# Order of $2s_{1/2}$ and $2p_{1/2}$ under Debye screening

**Problem.** An electron of mass $m$ obeys the Dirac equation with potential energy $V=-Z\alpha\hbar c/r+\delta V(r)$. The nucleus is a fixed point charge, $0<\zeta\equiv Z\alpha<1$, and radiative shifts are excluded. Find $\Delta=W(2s_{1/2})-W(2p_{1/2})$ to first order in $\delta V$. For screening with Debye length $D$,

$$\delta V=Z\alpha\hbar c\,\frac{1-e^{-r/D}}{r},$$

derive the scaling, limits and crossovers, and evaluate them for Al$^{12+}$.

## 1. Dimensional analysis

Let $a_0=\hbar/(\alpha mc)$ and $E_h=\alpha^2mc^2$. With lengths in units of $a_0/Z$ and energies in units of $Z^2E_h$, the rest energy is $1/\zeta^2$ and the screened potential is $-e^{-s\rho}/\rho$, where

$$\rho=\frac{Zr}{a_0},\qquad s=\frac{a_0}{ZD}.$$

Hence $\Delta/(Z^2E_h)$ is a function of $\zeta$ and $s$.

## 2. The sign rule

The radial equations, with density $P^2+Q^2$, are

$$P'=-\frac{\kappa}{r}P+\frac{W-V+mc^2}{\hbar c}Q,\qquad Q'=\frac{\kappa}{r}Q-\frac{W-V-mc^2}{\hbar c}P.$$

Here $\kappa=-1$ for $2s_{1/2}$ and $\kappa=+1$ for $2p_{1/2}$. A central $\delta V$ conserves $\kappa$, so these states do not mix. Define

$$\gamma=\sqrt{1-\zeta^2},\quad N=\sqrt{2+2\gamma},\quad b=2\gamma+1,\quad r_0=\frac{Na_0}{2Z},\quad x=\frac{r}{r_0}.$$

Both Coulomb states have $W=Nmc^2/2$, and substitution verifies

$$P,\,Q\propto\pm\sqrt{1\pm N/2}\;x^\gamma e^{-x/2}(u\mp1),\qquad u=\frac{b-x}{N+\kappa},$$

with upper signs for $P$. The weight $w=x^{2\gamma}e^{-x}/\Gamma(b)$ has unit norm, mean $b$ and variance $b$. The densities normalised in $x$ are therefore

$$p_\kappa=\frac{w}{2N}\left[\frac{(x-b)^2}{N+\kappa}+N(x-b)+N+\kappa\right].$$

Using $N^2-1=b$,

$$p_{-1}-p_{+1}=\frac{w}{Nb}\left[(x-b)^2-b\right]=\frac{d}{dx}\left(x^2\frac{d}{dx}\frac{w}{Nb}\right).$$

Integrate $\Delta=\int_0^\infty(p_{-1}-p_{+1})\,\delta V\,dx$ twice by parts. The boundary terms vanish if $\delta V$ is smooth for $r>0$, if $r^{2\gamma+1}\delta V$ and $r^{2\gamma+2}\delta V'$ tend to zero at the origin, and if $\delta V$ and $\delta V'$ grow at most as powers. Then

$$\Delta=\int_0^\infty H(r)\,(r^2\delta V')'\,dr,\qquad H=\frac{x^{2\gamma}e^{-x}}{N\,\Gamma(2\gamma+2)\,r_0}\ge0.\tag{1}$$

A constant or a $1/r$ term contributes nothing: the two densities have equal norm and equal $\langle1/r\rangle$. Since $(r^2\delta V')'=r^2\nabla^2\delta V$, **$2s_{1/2}$ lies above $2p_{1/2}$ if $\nabla^2\delta V>0$ for all $r>0$, and below it if $\nabla^2\delta V<0$ for all $r>0$.**

## 3. Debye screening

Here $(r^2\delta V')'=-Z\alpha\hbar c\,r\,e^{-r/D}/D^2$ is negative, so $2s_{1/2}$ lies lower. Equation (1) becomes a gamma integral. With $Z\alpha\hbar c\,r_0/N=\hbar^2/2m$ and $r_0/D=Ns/2$,

$$\Delta=-\frac{\hbar^2}{2mD^2}\,f=-\frac{Z^2E_h}{2}\,s^2f,\qquad f=\left(1+\frac{Ns}{2}\right)^{-N^2}.\tag{2}$$

## 4. Limits

**Small $s$.** The binomial series gives

$$\Delta=-\frac{\hbar^2}{2mD^2}\left[1-\frac{N^3}{2}s+O(s^2)\right].\tag{3}$$

The leading term contains neither $Z$ nor $c$. In $\delta V/(Z^2E_h)=s-s^2\rho/2+\dots$ the constant shifts both levels equally and mixes no states. Second-order perturbation theory thus starts at $s^4$ and leaves both terms of (3) unchanged.

**Large $s$.** Expanding (2) in $1/s$,

$$\Delta=-\frac{Z^2E_h}{2}\left(\frac2N\right)^{N^2}s^{-2\gamma}\left[1-\frac{2N}{s}+O(s^{-2})\right].$$

**Small $\zeta$ at fixed $s$.** With $N^2=4-\zeta^2+\dots$ and $N=2-\zeta^2/4+\dots$,

$$f=\frac{1}{(1+s)^4}\left\{1+\zeta^2\left[\ln(1+s)+\frac{s}{2(1+s)}\right]+O(\zeta^4)\right\}.$$

The relativistic correction increases $f$, by the fraction $3\zeta^2s/2$ when $s$ is also small.

**$\zeta\to1$ at fixed $s$.** Now $\gamma\to0$ and $N=\sqrt2\,(1+\gamma/2+\dots)$. With $\sigma=s/\sqrt2$,

$$f=\frac{1}{(1+\sigma)^2}\left\{1-\gamma\left[2\ln(1+\sigma)+\frac{\sigma}{1+\sigma}\right]+O(\gamma^2)\right\}.$$

The limit is finite and is approached as $\sqrt{1-\zeta^2}$.

## 5. Crossovers

**Fine structure.** The unscreened $2p_{3/2}$ level has $W=mc^2\sqrt{1-\zeta^2/4}$, so the fine-structure interval is

$$\Delta_{\rm fs}=mc^2\left(\sqrt{1-\zeta^2/4}-\frac N2\right)=Z^2E_h\,\frac{\zeta^2}{32}\left[1+O(\zeta^2)\right].$$

Setting $|\Delta|=\Delta_{\rm fs}$ at small $\zeta$ gives $s/(1+s)^2=(\zeta/4)[1+O(\zeta^2)]$. The smaller root is

$$s_{\rm fs}=\frac{\zeta}{4}\left[1+\frac{\zeta}{2}+O(\zeta^2)\right].\tag{4}$$

To leading order this is $D=4a_0/(Z^2\alpha)$.

**Binding energy.** Since $0<\delta V<Z^2E_h\,s$, the perturbation stays everywhere below the binding energy $mc^2(1-N/2)$ for

$$s<s_b=\frac{2}{N^2(N+2)},$$

which tends to $1/8$ as $\zeta\to0$.

**Turnover.** The two regimes of $s$ meet at the maximum of $s^2f$, where $d\ln f/d\ln s=-2$. This gives $s_m=2/(N\gamma)$, or $D=\gamma r_0$.

In the Schrödinger limit $s_m=1$. Bargmann's bound there limits the number of bound states of orbital angular momentum $l$ to less than

$$\frac{2m}{(2l+1)\hbar^2}\int_0^\infty r|V|\,dr=\frac{2}{(2l+1)s}.$$

No $p$ level is then bound for $s\ge2/3$. In this limit the turnover and the large-$s$ tail describe the first-order integral, not a splitting of bound levels.

## 6. Hydrogen-like aluminium

Assume a model plasma at $k_BT=$ 500 eV with assumed electron densities $n_e=$ 1 × 10²², 1 × 10²³ and 1 × 10²⁴ cm$^{-3}$. Let the electrons alone screen, classically and linearly, so that $D^2=\varepsilon_0k_BT/(n_ee^2)$. The leading term of (3) is then $-(\hbar\omega_p)^2/(2k_BT)$, with $\omega_p^2=n_ee^2/(\varepsilon_0m)$, and scales as $n_e/T$.

For $Z=13$, $\zeta=$ 0.0949, $N=$ 1.9977 and $r_0=$ 4.07 pm.

| Assumed $n_e$ (cm$^{-3}$) | $D$ (nm) | $s$ | $-\hbar^2/2mD^2$ (meV) | Eq. (3) (meV) | Eq. (2) (meV) |
|---|---|---|---|---|---|
| 1 × 10²² | 1.66 | 0.00245 | −13.79 | −13.65 | −13.65 |
| 1 × 10²³ | 0.526 | 0.00774 | −137.9 | −133.6 | −133.7 |
| 1 × 10²⁴ | 0.166 | 0.0245 | −1379 | −1244 | −1252 |

In the last row the $\zeta^2$ term raises $f$ by the fraction 3.3 × 10⁻⁴.

The fine-structure interval is 1.30 eV. Solving $|\Delta|=\Delta_{\rm fs}$ with (2) gives $s_{\rm fs}=$ 0.0250, against 0.0248 from (4). This root corresponds to $D=$ 0.163 nm and $n_e=$ 1.04 × 10²⁴ cm$^{-3}$; to leading order that density scales as $Z^4T$.

The other crossovers are $s_b=$ 0.125 and $s_m=$ 1.006, so $s_{\rm fs}<s_b<s_m$. All three rows have $s<s_b$, and in each the model places $2s_{1/2}$ below $2p_{1/2}$.

Compared with its leading term $\hbar^2/2mD^2$, the full first-order $|\Delta|$ of (2), plotted against $s$ for $Z=$ 13, is only slightly smaller up to $s_{\rm fs}$, where it crosses the fine-structure interval of 1.30 eV. It has fallen well below the $s^2$ line by $s_b$ and turns over at $s_m$. Beyond $s_b$ the perturbation is no longer everywhere below the binding energy, and the turnover describes the first-order integral, not a splitting of bound levels.

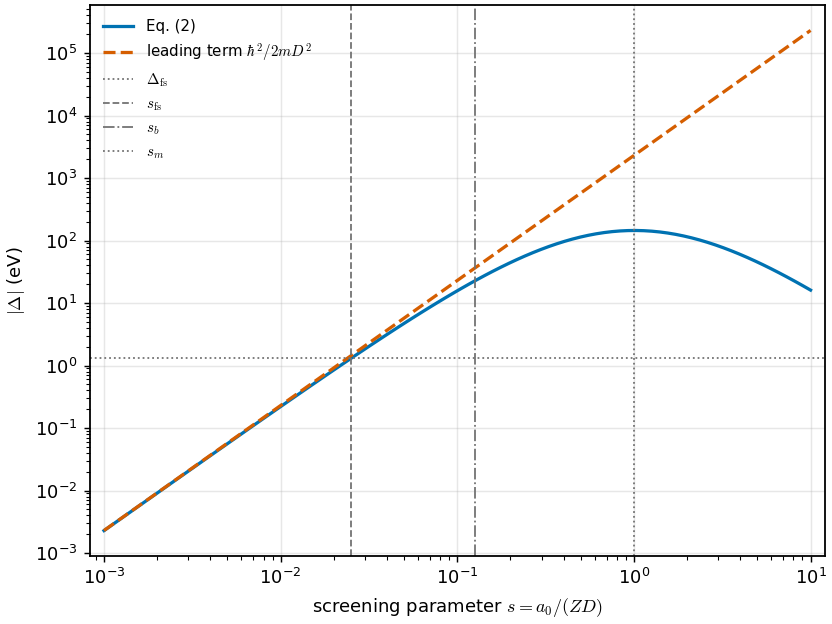

